# Thermal runaway current of a suspended metal microbridge

## Premises

A straight bridge of length $L$ and uniform cross-section $A$ occupies $0\le x\le L$. Its temperature rise above ambient is $\theta(x,t)$. The results hold under the following premises.

1. The geometry is fixed, and the temperature is uniform over each cross-section.
2. Both anchors stay at ambient: $\theta(0,t)=\theta(L,t)=0$.
3. Heat flows along the bridge by Fourier's law with constant conductivity $k$. The product $K=kA$ and the heat capacity per length $C$ are positive constants.
4. The surrounding gas removes the power $g\theta$ per length, with constant $g\ge0$. There is no other loss from the surface.
5. The resistance per length is $r(1+a\theta)$ at all temperatures, with constants $r>0$ and $a>0$.
6. A constant current $I>0$ flows, and its Joule heat is the sole source.

Profiles are taken to be twice continuously differentiable in $x$ and once in $t$. A steady state is called **admissible** if its resistance is positive along the whole bridge, $1+a\theta>0$.

## Statement

The runaway current is

$$I_c=\sqrt{\frac{G}{ra}},\qquad G=g+\frac{\pi^2kA}{L^2}.\tag{1}$$

**At or above $I_c$**, that is, for $I^2ra\ge g+\pi^2kA/L^2$, there is no admissible steady state. A bridge that starts with $\theta\ge0$ heats without bound, at least linearly in time at $I_c$ and at least exponentially above it.

**Below $I_c$** there is one steady state, and it is admissible. Every initial profile relaxes to it, and the longest time constant is

$$\tau=\frac{C}{G\varepsilon},\qquad \varepsilon=1-\frac{I^2}{I_c^2}.\tag{2}$$

**As $I$ approaches $I_c$ from below**, the steady peak rise $\theta_p$ and mean rise $\bar\theta$ diverge according to

$$\varepsilon\,\theta_p\to\frac{4}{\pi a},\qquad \varepsilon\,\bar\theta\to\frac{8}{\pi^2a}.\tag{3}$$

## Proof

### Step 1. Heat balance

Let $P=I^2r$ be the Joule power per length at ambient temperature. The heat current along the bridge is $-K\,\partial_x\theta$, so a slice of length $dx$ gains $K\,\partial_x^2\theta\,dx$ by conduction. It also gains $P(1+a\theta)\,dx$ from the current and loses $g\theta\,dx$ to the gas. The net gain is stored at the rate $C\,\partial_t\theta\,dx$, so that

$$C\,\partial_t\theta=K\,\partial_x^2\theta-g\theta+P(1+a\theta).\tag{4}$$

By (1), $Pa/G=I^2/I_c^2$. Hence $G-Pa=G\varepsilon$, and the condition $I\ge I_c$ is the same as $Pa\ge G$.

### Step 2. Projection on the sine modes

The functions $\sin(n\pi x/L)$, $n=1,2,\dots$, vanish at the anchors and form a complete orthogonal set on the bridge. Define the amplitudes

$$b_n(t)=\frac2L\int_0^L\theta\,\sin\frac{n\pi x}{L}\,dx .$$

Two integrations by parts give

$$\int_0^L\partial_x^2\theta\,\sin\frac{n\pi x}{L}\,dx=-\frac{n^2\pi^2}{L^2}\int_0^L\theta\,\sin\frac{n\pi x}{L}\,dx ,$$

where the boundary terms drop out because both $\theta$ and the sine vanish at the ends. The constant source has the coefficients

$$s_n=\frac2L\int_0^L\sin\frac{n\pi x}{L}\,dx=\frac{2\,[1-(-1)^n]}{n\pi},$$

which equal $4/(n\pi)$ for odd $n$ and zero for even $n$. Multiplying (4) by $(2/L)\sin(n\pi x/L)$ and integrating therefore yields

$$C\,\frac{db_n}{dt}=-(G_n-Pa)\,b_n+Ps_n,\qquad G_n=g+\frac{n^2\pi^2K}{L^2}.\tag{5}$$

Each mode loses heat through $G_n$ and gains it through the resistance feedback $Pa$. The smallest loss coefficient is $G_1=G$.

### Step 3. No admissible steady state for $I\ge I_c$

An admissible steady state is nowhere colder than ambient. Suppose it were. Since $\theta$ vanishes at the anchors, it would have a negative minimum at an interior point. At that point $\theta''\ge0$, $-g\theta\ge0$ and $P(1+a\theta)>0$. The right side of (4) would be positive, whereas a steady state requires it to vanish. Thus $\theta\ge0$ throughout.

Because $\sin(\pi x/L)\ge0$ on the bridge, it follows that $b_1\ge0$. The steady form of (5) for $n=1$ is

$$(G-Pa)\,b_1=\frac{4P}{\pi}.\tag{6}$$

For $Pa\ge G$ the left side is zero or negative and the right side is positive. This contradiction excludes an admissible steady state. At $I=I_c$ the left side vanishes for any $b_1$, so there the steady equation has no solution of either sign.

### Step 4. The steady state for $I<I_c$

Below $I_c$ every $G_n-Pa$ is positive. The steady form of (5) then fixes each amplitude,

$$b_n=\frac{Ps_n}{G_n-Pa},\tag{7}$$

and by completeness there is at most one steady state. To construct it, write the steady form of (4) as

$$K\theta''+(Pa-g)\,\theta=-P.$$

There are three cases.

**Feedback larger than gas loss, $Pa>g$.** Put $q^2=(Pa-g)/K$ and $z=qL/2$, with $q>0$. A particular solution is the constant $-P/(Kq^2)$. Adding the multiple of $\cos q(x-L/2)$ that makes the sum vanish at both anchors gives

$$\theta(x)=\frac{P}{Kq^2}\left[\frac{\cos q(x-L/2)}{\cos z}-1\right].\tag{8}$$

The condition $Pa<G$ means $q<\pi/L$, or $z<\pi/2$. The cosine in the numerator then exceeds $\cos z>0$ between the anchors, so $\theta>0$ there. The value at the centre and the average over the length are

$$\theta_p=\frac{PL^2}{4K}\,\frac{\sec z-1}{z^2},\qquad \bar\theta=\frac{PL^2}{4K}\,\frac{\tan z-z}{z^3}.\tag{9}$$

**Feedback smaller than gas loss, $Pa<g$.** Put $m^2=(g-Pa)/K$ and $y=mL/2$, with $m>0$. The same construction gives

$$\theta(x)=\frac{P}{Km^2}\left[1-\frac{\cosh m(x-L/2)}{\cosh y}\right],$$

which is positive between the anchors because the numerator is smaller than $\cosh y$. Here

$$\theta_p=\frac{PL^2}{4K}\,\frac{1-\operatorname{sech}y}{y^2},\qquad \bar\theta=\frac{PL^2}{4K}\,\frac{y-\tanh y}{y^3}.\tag{10}$$

**Balance, $Pa=g$.** Integrating twice gives $\theta=\frac{1}{2}\,\frac{P}{K}\,x(L-x)$, with $\theta_p=\frac{1}{8}\,\frac{PL^2}{K}$ and $\bar\theta=\frac{1}{12}\,\frac{PL^2}{K}$. These values are the limits of (9) and (10) as $z$ and $y$ tend to zero.

In each case $\theta\ge0$, so the steady state exists and is admissible.

Admissibility is needed in the statement because (8) still solves the steady equation above $I_c$ whenever $\cos z\ne0$. By Step 3, such a solution has zero or negative resistance somewhere. For $\pi/2<z<3\pi/2$ this can be seen directly: $\sec z\le-1$, so the centre value is at most $-2P/(Pa-g)\le-2/a$, and $1+a\theta\le-1$ there.

### Step 5. Divergence at the threshold

Since $G>g$, currents close enough to $I_c$ belong to the case $Pa>g$. The definition of $z$ gives

$$G\varepsilon=G-Pa=\frac{4K}{L^2}\left(\frac{\pi^2}{4}-z^2\right).$$

Multiplying (9) by $\varepsilon$ then leads to

$$\varepsilon\,\theta_p=\frac PG\left(\frac{\pi^2}{4}-z^2\right)\frac{\sec z-1}{z^2},\qquad \varepsilon\,\bar\theta=\frac PG\left(\frac{\pi^2}{4}-z^2\right)\frac{\tan z-z}{z^3}.$$

As $I\to I_c$, $z\to\pi/2$ and $P/G\to1/a$. By l'Hôpital's rule, $(\pi^2/4-z^2)/\cos z\to\pi$. The two products therefore tend to $(\pi/a)(2/\pi)^2$ and $(\pi/a)(2/\pi)^3$, which are the limits (3).

### Step 6. Relaxation and runaway in time

For $I<I_c$, equation (5) shows that the difference between $b_n$ and its steady value (7) decays as $\exp[-(G_n-Pa)t/C]$. The slowest mode is $n=1$, with the time constant (2). By Parseval's theorem, the root-mean-square difference between any profile and the steady state falls at least as fast as $e^{-t/\tau}$.

For $I>I_c$, define the growth rate $\gamma=(Pa-G)/C>0$. The solution of (5) for $n=1$ is

$$b_1(t)=b_1(0)\,e^{\gamma t}+\frac{4P}{\pi C}\,\frac{e^{\gamma t}-1}{\gamma}.$$

A start with $\theta\ge0$ has $b_1(0)\ge0$. Replacing $\theta$ by its maximum in the integral that defines $b_1$ gives $b_1\le(4/\pi)\max_x\theta$. Together these imply

$$\max_x\theta(x,t)\ge\frac PC\,\frac{e^{\gamma t}-1}{\gamma}.\tag{11}$$

At $I=I_c$, equation (5) reduces to $C\,db_1/dt=4P/\pi$, and the same argument gives $\max_x\theta\ge Pt/C$. Both bounds grow without limit, which completes the proof.

## Consequences

**Time to reach a set temperature.** For $I>I_c$, the right side of (11) equals a chosen rise $\theta_*$ at

$$t_*=\frac1\gamma\ln\!\left(1+\frac{\gamma C\theta_*}{P}\right).\tag{12}$$

The hottest point reaches $\theta_*$ no later than this.

**Dependence on length.** For $g>0$, the gas and the anchors contribute equally to $G$ at the length $L_g=\pi\sqrt{K/g}$, and (1) becomes

$$I_c^2=\frac{g}{ra}\left(1+\frac{L_g^2}{L^2}\right).$$

As the bridge is made longer, $I_c$ falls towards $\sqrt{g/(ra)}$. Without gas loss, $I_c=(\pi/L)\sqrt{K/(ra)}$.

**Steady voltage.** Integrating the resistance along the bridge gives $V=IrL(1+a\bar\theta)$. Averaging the sine series with the amplitudes (7) gives

$$\bar\theta=\sum_{n\ \mathrm{odd}}\frac{8P}{n^2\pi^2\,(G_n-Pa)}.$$

Each term increases with $P$ below the threshold, and $\bar\theta$ diverges there by (3). Thus $V$ rises continuously and monotonically from zero to infinity as $I$ goes from zero to $I_c$. Each positive voltage therefore corresponds to one admissible steady state, whose current is less than $I_c$.

## Numerical illustration

A model metal line represents an aluminium bridge over an air gap of $d$ = 1 µm. Its length is $L$ = 200 µm, its width $w$ = 10 µm and its thickness $h$ = 0.5 µm. The material parameters below are assumed round values, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| Thermal conductivity of the line, $k$ | 200 W/(m K) |
| Resistivity at ambient, $\rho$ | 3 × 10⁻⁸ Ω m |
| Temperature coefficient, $a$ | 0.004 K⁻¹ |
| Heat capacity per volume, $c_v$ | 2.5 × 10⁶ J/(m³ K) |
| Effective conductivity of the gas in the gap, $k_g$ | 0.025 W/(m K) |

The gas loss is modelled as one-dimensional conduction from the underside of the bridge to a substrate at ambient, so that $g=k_gw/d$. With $A=wh$, $r=\rho/A$ and $C=c_vA$, equation (1) gives a critical current density that is independent of the width:

$$\frac{I_c}{A}=\sqrt{\frac{1}{\rho a}\left(\frac{k_g}{hd}+\frac{\pi^2k}{L^2}\right)}.$$

The resistance at ambient is $rL$ = 1.20 Ω. The gas term is $g$ = 0.250 W/(m K) and the anchor term is $\pi^2K/L^2$ = 0.247 W/(m K). They would be equal at $L_g$ = 199 µm. Their sum is $G$ = 0.497 W/(m K), and the runaway current is

$I_c$ = **144 mA**,

corresponding to 2.88 × 10⁶ A/cm². Without the gas it would be 101 mA.

The steady states in the following table come from (10) for the first three rows and from (9) for the last. The time constant comes from (2).

| $I/I_c$ | $I$ (mA) | $\theta_p$ (K) | $\bar\theta$ (K) | $V$ (mV) | $\tau$ (µs) |
|---|---|---|---|---|---|
| 0.2 | 28.8 | 12.5 | 8.66 | 35.7 | 26.2 |
| 0.4 | 57.5 | 57.7 | 39.5 | 80.0 | 30.0 |
| 0.6 | 86.3 | 172 | 116 | 152 | 39.3 |
| 0.8 | 115 | 553 | 364 | 339 | 69.9 |

If the peak rise is to stay below $\theta_*$ = 200 K, equation (10) limits the steady current to 90.4 mA, or 0.628 of $I_c$. If instead a current of 1.2 times $I_c$ is switched on with the bridge at ambient, the growth time is $1/\gamma$ = 57.2 µs, and by (12) the hottest point reaches $\theta_*$ within 12.5 µs.

The current runs almost up to $I_c$ = 144 mA in the figure, which shows the steady peak and mean rise of this model bridge, with $L$ = 200 µm and the other parameters unchanged. Both curves pass smoothly through $Pa=g$ at $I/I_c$ = 0.709, where (10) gives way to (9), and the peak has already crossed $\theta_*$ at $I/I_c$ = 0.628. Towards $I_c$ both diverge, and the peak approaches the limiting form $4/(\pi a\varepsilon)$ given by (3).

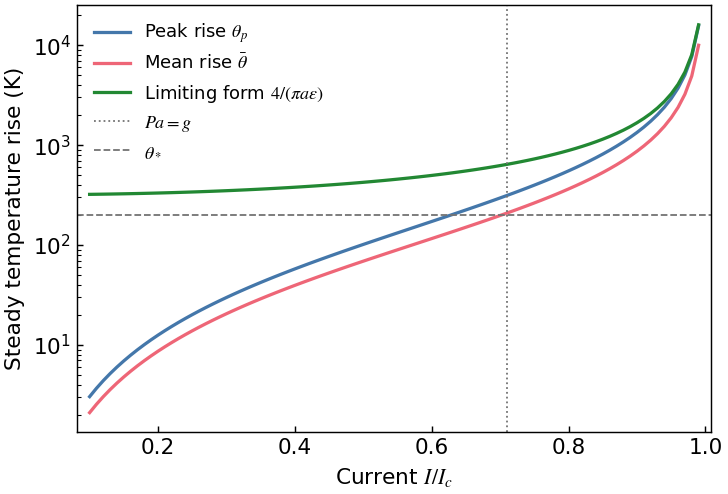

